# Prediction: one-third BLYP in the phosphorus dimer

Two phosphorus atoms with all unpaired spins parallel form no covalent bond, which makes them a clean place to ask what a density functional lacks at long range. The figure shows this septet state, not the bound ground state of P₂. Every energy is multiplied by $-R^6$, so a pure $-C_6/R^6$ attraction is a horizontal line. Suppose one thing is changed: the functional becomes a mixture of two-thirds PBE and one-third BLYP. Where would its points fall in panel (c)?

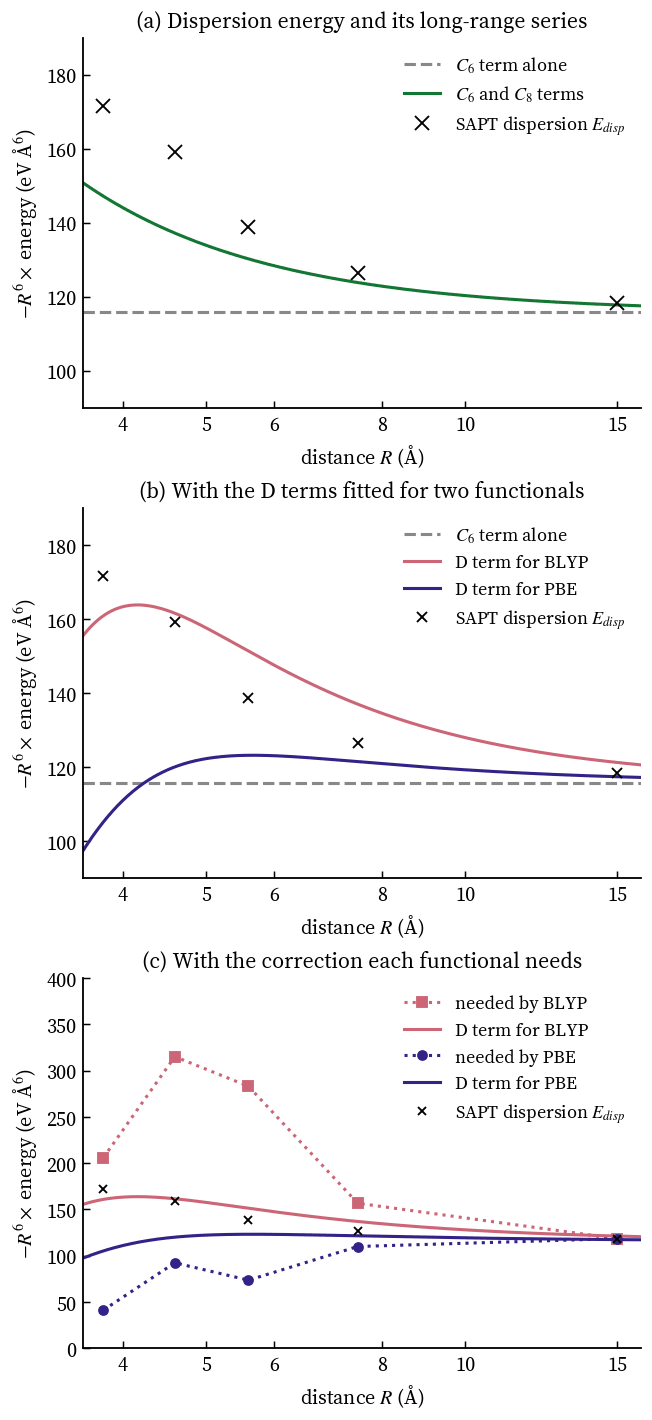

**Panel (a) fixes what cannot move.** The crosses are the dispersion energy $E_{\rm disp}$ from symmetry-adapted perturbation theory, built from Hartree-Fock orbitals of the separate atoms. No functional enters, so the crosses stay put when the functional changes. They rise above the green curve at short range. At 4.6 Å most of that excess comes from the partner atom's basis functions, which offer excitations that the single-atom $C_6$ and $C_8$ lack.

**Panel (b) adds the fit.** Both solid curves use the same $C_6$ and $C_8$, computed for this atom, but their damping and the weight of their $C_8$ term were fitted separately for each functional. The mixture would need its own fit, so I predict no solid curve for it, only that it must approach the grey line at large $R$.

**Panel (c) adds the quantity to predict.** The correction that a functional $X$ needs is

$$D_X = E_{\rm ref} - E_X,$$

where $E_X$ is its interaction energy and $E_{\rm ref}$ is the reference, here Hartree-Fock plus second-order perturbation theory in a modest basis. With all functionals evaluated on the same Hartree-Fock densities, $E_X$ is linear in the mixing weight $w$ of BLYP. Therefore

$$D_{\rm mix} = (1-w)\,D_{\rm PBE} + w\,D_{\rm BLYP}.$$

On the figure this is a ruler construction: at each distance, the new point lies a fraction $w$ of the way from the blue circle up to the salmon square.

The crosses now tell us which $w$ would make the needed correction equal to the dispersion energy. At 4.6 Å the circle is near 92, the cross near 159 and the square near 315, so

$$w \approx \frac{159-92}{315-92} = 0.30.$$

Repeat the measurement at 5.6 and 7.5 Å, taking the heights of the crosses from panel (b), where the scale is finer. The gap between circle and square changes greatly, but the fraction hardly does. That is why one-third is an interesting choice. Then measure it at 3.8 Å.

**The prediction.** The mixture's points should

- lie within about 5% of the crosses at 4.6, 5.6 and 7.5 Å;
- coincide with everything else at 15 Å, since neither functional has a long-range dispersion tail of its own;
- drop to about 96 at 3.8 Å, far below the cross.

The dotted line joining them would thus climb from 3.8 to 4.6 Å and then descend along the crosses.

The miss at the left edge is costly in energy. Dividing by $R^6 \approx 3010$ Å⁶ gives

$$\frac{172-96}{3010} \approx 0.025\ \text{eV}$$

of overbinding if the full $E_{\rm disp}$ were added to the mixture at 3.8 Å. At 4.6 Å the same sum would miss the reference by less than 0.001 eV. The scaled axis understates this contrast: a given vertical gap is worth about three times more energy at 3.8 Å than at 4.6 Å.

So the mixture would behave almost like a "dispersionless" functional, one that can be completed by adding the true dispersion energy, but only over part of the curve. A single weight can balance two functionals' errors wherever those errors keep a constant ratio. Between 4.6 and 7.5 Å they nearly do; at 3.8 Å they do not.

The weight itself should be fairly sturdy at 4.6 Å. In a larger basis (aug-cc-pVTZ), PBE needs 62% of $E_{\rm disp}$ there and BLYP 174%, which puts the ideal $w$ at $0.38/1.12 = 0.34$. Whether the other distances follow in that basis is the part of the prediction most worth testing.